# Barrier error from machine-learned forces: a wrong attempt and its repair

The first estimate below is **wrong**. It uses the force error averaged over all Cartesian components where the error along the tangent of the reaction path is needed. For a model etch step it understates the uncertainty of the barrier by a factor of 3.70, and it accepts a force model that should be rejected.

## The model step and its conventions

Consider a model of the removal half-cycle in thermal atomic layer etching of ZrO₂. An adsorbed aluminium precursor hands a methyl ligand to the fluorinated surface and takes up fluorine:

$$\text{Zr–F}+\mathrm{Al(CH_3)_3}\rightarrow\text{Zr–CH}_3+\mathrm{AlF(CH_3)_2}.$$

The cell holds an assumed $N$ = 150 atoms above a fixed support that is not counted. An assumed $n$ = 7 of them form the reacting group: Al, F, one Zr and the four atoms of the transferred methyl. The other $N-n$ atoms are spectators, which stay in place along the path. All numerical results belong to this model and are not properties of real ZrO₂ or of a particular fitted potential.

A configuration is a vector $\mathbf R$ of $D=3N$ Cartesian coordinates, without mass weighting. The path $\mathbf R(x)$ runs from the adsorbed minimum at $x=0$ to the saddle at $x=L$. Here $x$ is arc length, so the tangent $\mathbf t=d\mathbf R/dx$ is a unit vector. We take a straight path of assumed length $L$ = 2.0 Å, so that $\mathbf t$ is constant.

The force is minus the gradient of the energy, and the barrier is the work done against it:

$$E_b=-\int_0^L \mathbf t\cdot\mathbf F\,dx. \tag{1}$$

The machine-learned (ML) model and the reference method on which it is trained are evaluated on the same path with the same end points. Nothing is relaxed again. Errors are measured against that reference: $\delta\mathbf F=\mathbf F_{\rm ML}-\mathbf F_{\rm ref}$ and $\delta E=E_{b,\rm ML}-E_{b,\rm ref}$.

Angle brackets denote an average over an ensemble of independently fitted models. The standard error $\sigma$ is the standard deviation of $\delta E$ in that ensemble. The force errors are taken to have zero mean and the covariance

$$\langle\delta F_i(x)\,\delta F_j(y)\rangle=C_{ij}\,e^{-|x-y|/l}, \tag{2}$$

where $i$ and $j$ label Cartesian components. The correlation length has the assumed value $l$ = 0.4 Å. The matrix $C$ is taken to be diagonal. Each component on a reacting atom has an assumed root-mean-square (RMS) error $s_a$ = 0.12 eV/Å, and each component on a spectator has an assumed RMS error $s_b$ = 0.02 eV/Å.

The force model is to be accepted if $\sigma$ is at most 0.05 eV. The process temperature is $T$ = 550 K.

## The wrong attempt

**Line 1.** The barrier is a work integral, so its error is the integral of a force error $f(x)$ along the path:

$$\delta E=-\int_0^L f(x)\,dx. \tag{W1}$$

**Line 2.** Give $f$ the RMS error of all Cartesian components in the cell:

$$\langle f(x)f(y)\rangle=s_{\rm all}^2\,e^{-|x-y|/l},\qquad s_{\rm all}^2=\frac{\operatorname{tr}C}{D}=\frac{n s_a^2+(N-n)s_b^2}{N}. \tag{W2}$$

This gives $s_{\rm all}$ = 0.0325 eV/Å.

**Line 3.** Square (W1) and average:

$$\sigma_{\rm wrong}^2=s_{\rm all}^2\,G,\qquad G=\int_0^L\!\!\int_0^L e^{-|x-y|/l}\,dy\,dx. \tag{W3}$$

The double integral, evaluated in equation (6) below, gives $\sqrt G$ = 1.13 Å.

**Line 4 (wrong answer).** The standard error comes out as $\sigma_{\rm wrong}$ = 0.0367 eV. This is below the limit of 0.05 eV, so the force model is accepted.

The units are right, and the estimate vanishes when all force errors vanish. Neither of these checks reveals the fault.

## The symptom: atoms that stay in place change the answer

Change the number of spectators while keeping the path, the reacting group and its force errors the same. A spectator has zero displacement, so a force on it does no work, however large the error in that force. By equation (1), $\delta E$ is then unchanged for every member of the ensemble. Its standard deviation must be independent of $N$.

The attempt fails this test:

| Atoms in the cell, $N$ | $s_{\rm all}$ (eV/Å) | $\sigma_{\rm wrong}$ (eV) | Verdict of the attempt |
|---|---|---|---|
| 30 | 0.0606 | 0.0686 | reject |
| 150 | 0.0325 | 0.0367 | accept |
| 600 | 0.0237 | 0.0269 | accept |
| 2400 | 0.0210 | 0.0238 | accept |

The same reaction with the same errors on the moving atoms is rejected in a small cell and accepted in a larger one. As $N\to\infty$, (W2) gives $s_{\rm all}\to s_b$, and the estimate tends to $s_b\sqrt G$ = 0.0226 eV. This limit does not contain $s_a$. The predicted barrier error would be set entirely by atoms that contribute nothing to the barrier integral.

The test needs no knowledge of the right answer: add spectators to the error statistics and see whether the error bar moves.

## The faulty line

The fault is in **Line 2**. Subtracting equation (1) for the reference from equation (1) for the ML model shows what $f$ in (W1) has to be:

$$f(x)=\mathbf t\cdot\delta\mathbf F(x)=\sum_{i=1}^{D}t_i\,\delta F_i(x). \tag{3}$$

This is one projection of the error vector. The $D-1$ directions perpendicular to the path drop out of the work. Line 2 instead gives every coordinate axis the same weight $1/D$, whether or not the reaction moves along it. Lines 1 and 3 are valid steps, and Line 4 inherits the wrong amplitude.

Summing over the components instead of averaging does not repair the line. The mean squared length of the full error vector is

$$\langle|\delta\mathbf F|^2\rangle=\operatorname{tr}C=3\left[n s_a^2+(N-n)s_b^2\right].$$

Used in place of $s_{\rm all}^2$, it gives a standard error of 0.780 eV for the cell of 150 atoms. That estimate grows without bound as spectators are added, so it fails the same test.

## The mended derivation

**Project first.** Equations (2) and (3), with a constant tangent, give $\langle f\rangle=0$ and

$$\langle f(x)f(y)\rangle=s^2e^{-|x-y|/l},\qquad s^2=\sum_{i,j}t_iC_{ij}t_j=\mathbf t^{\mathsf T}C\,\mathbf t. \tag{4}$$

The amplitude $s$ is the RMS tangential force error. Spectators have $t_i=0$ and do not enter it.

**Form the variance.** Since $f$ has zero mean, so does $\delta E$. Its variance is the mean square of the work integral:

$$\sigma^2=\int_0^L\!\!\int_0^L\langle f(x)f(y)\rangle\,dy\,dx=s^2G. \tag{5}$$

**Do the integral.** The integrand is symmetric in $x$ and $y$, so $G$ is twice the integral over the triangle $y<x$. The inner integral is

$$\int_0^x e^{-(x-y)/l}\,dy=l\left(1-e^{-x/l}\right),$$

and the outer one gives

$$G=2l\int_0^L\left(1-e^{-x/l}\right)dx=2\left[lL-l^2\left(1-e^{-L/l}\right)\right]. \tag{6}$$

The barrier variance is therefore

$$\boxed{\sigma^2=2s^2\left[lL-l^2\left(1-e^{-L/l}\right)\right]}. \tag{7}$$

The premises of (7) are a fixed path with fixed end points and a zero-mean tangential error with covariance $s^2e^{-|x-y|/l}$. No Gaussian distribution was assumed. Straightness served to obtain this covariance from (2), so (7) also holds on a curved path whose tangential error has the same covariance.

**Take the limits.** For $L\ll l$, expanding the exponential to second order gives $G\to L^2$ and $\sigma\to sL$. The error then acts as one constant force over the whole path. For long paths, write (7) as

$$\sigma^2=2s^2lL\left[1-\frac{l}{L}\left(1-e^{-L/l}\right)\right]. \tag{8}$$

The bracket tends to 1, so

$$\sigma\simeq s\sqrt{2lL}\qquad(L\gg l). \tag{9}$$

The standard error now grows as the square root of the path length. The bracket in (8) is below 1 at every finite length, so (9) is an upper bound on (7).

## The size of the error for the ligand transfer

The unit tangent lies entirely in the coordinates of the reacting group, where $C$ is $s_a^2$ times the identity. Equation (4) gives $s=s_a$ for any number of spectators, which removes the symptom.

With $L/l$ = 5.0, equation (7) gives **$\sigma$ = 0.136 eV**. This exceeds the limit of 0.05 eV, and the force model must be rejected. The long-path form (9) gives 0.152 eV, which is 12 percent above the full result.

How does the verdict depend on the size of the cell? The plot shows both estimates against $N$, with $n$ = 7, $s_a$ = 0.12 eV/Å, $s_b$ = 0.02 eV/Å, $L$ = 2.0 Å and $l$ = 0.4 Å held fixed. They agree when there are no spectators, but as spectators are added the mended $\sigma$ stays at 0.136 eV, while $\sigma_{\rm wrong}$ falls through the acceptance limit near $N$ = 63 and accepts the force model in every larger cell.

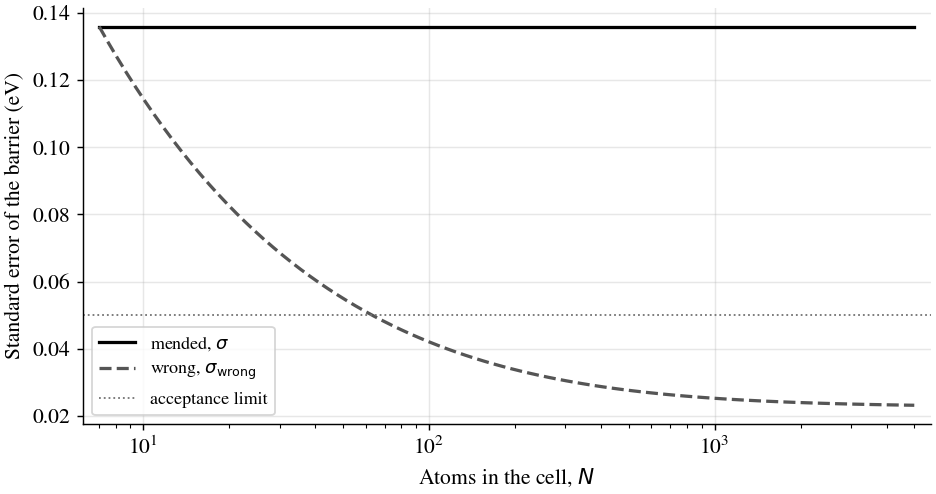

The factor $G$ is common to the wrong and the mended estimate, so their ratio is independent of $L$ and $l$:

$$\frac{\sigma}{\sigma_{\rm wrong}}=\sqrt{\frac{D\,\mathbf t^{\mathsf T}C\,\mathbf t}{\operatorname{tr}C}}. \tag{10}$$

For the model cell this ratio is 3.70.

**Effect on the rate.** Take an Arrhenius rate constant $k=Ae^{-E_b/k_BT}$, where $k_B$ is Boltzmann's constant, with the same prefactor $A$ for both force models. Then

$$\ln\frac{k_{\rm ML}}{k_{\rm ref}}=-\frac{\delta E}{k_BT}.$$

A barrier error of one standard error multiplies or divides the rate by $e^{\sigma/k_BT}$. At 550 K, $k_BT$ = 0.0474 eV. If the adsorbed complexes convert by first-order kinetics, the time to reach a given conversion is proportional to $1/k$ and is uncertain by the same factor.

| Quantity | Wrong: all components | Mended: tangent |
|---|---|---|
| Force error amplitude (eV/Å) | 0.0325 | 0.120 |
| Standard error of the barrier (eV) | 0.0367 | 0.136 |
| Standard deviation of $\ln k$ | 0.775 | 2.87 |
| Rate factor for one standard error | 2.17 | 17.6 |
| Verdict | accept | reject |

**Effect on the error bar.** Add the premise that $\delta E$ is Gaussian. The probability that $|\delta E|$ is below a bound $b$ is then $\operatorname{erf}[b/(\sqrt2\,\sigma)]$. The attempt claims that the interval $\pm2\sigma_{\rm wrong}$ contains the reference barrier for 95.4 percent of the fitted models. With the mended $\sigma$, it does so for 41.1 percent.

## What sets the direction of the error

Let the surrounding atoms move as well, and let $w$ be the sum of $t_i^2$ over the reacting group. With $p=n/N$, the two amplitudes for diagonal $C$ are

$$s^2=ws_a^2+(1-w)s_b^2,\qquad s_{\rm all}^2=ps_a^2+(1-p)s_b^2.$$

Their difference is

$$s^2-s_{\rm all}^2=(w-p)\left(s_a^2-s_b^2\right). \tag{11}$$

For $s_a>s_b$, the slip understates the error when the reacting group's share of the squared displacement exceeds its share of the atoms. It overstates the error when $w<p$. The two estimates agree when $w=p$ or $s_a=s_b$, so a trial with equal, uncorrelated errors on all components cannot expose the slip. In the model cell $p$ = 0.0467. An assumed $w$ = 0.8 still leaves the attempt too low by a factor of 3.32.

Correlations between components also enter $s$ while leaving the trace unchanged. Take two coordinates, those of Al and of the methyl carbon along their bond. Give each the error variance $s_a^2$, and let their correlation coefficient be $\rho$. For a pure bond stretch,

$$C=s_a^2\begin{pmatrix}1&\rho\\ \rho&1\end{pmatrix},\qquad \mathbf t=\frac{1}{\sqrt2}\begin{pmatrix}1\\-1\end{pmatrix},\qquad s^2=s_a^2(1-\rho).$$

The component average is $s_a^2$ for every $\rho$. With an assumed $\rho$ = −0.5, the tangential amplitude is 1.22 times $s_a$. Restricting the average to the reacting atoms is therefore no general substitute for the projection.

## The mended acceptance test

Evaluate the ML and reference forces at configurations on the path. Project each difference on the unit tangent, square it, and average over configurations and fits. By (4), this average has the expectation $s^2$ that equation (7) requires.

For the model path, the limit of 0.05 eV translates into $s\le$ 0.0442 eV/Å. The force error along the tangent must fall by a factor of 2.72 to meet it. With the spectators at rest, removing their force errors altogether would lower the wrong estimate to 0.0294 eV and leave the standard error of the barrier at 0.136 eV.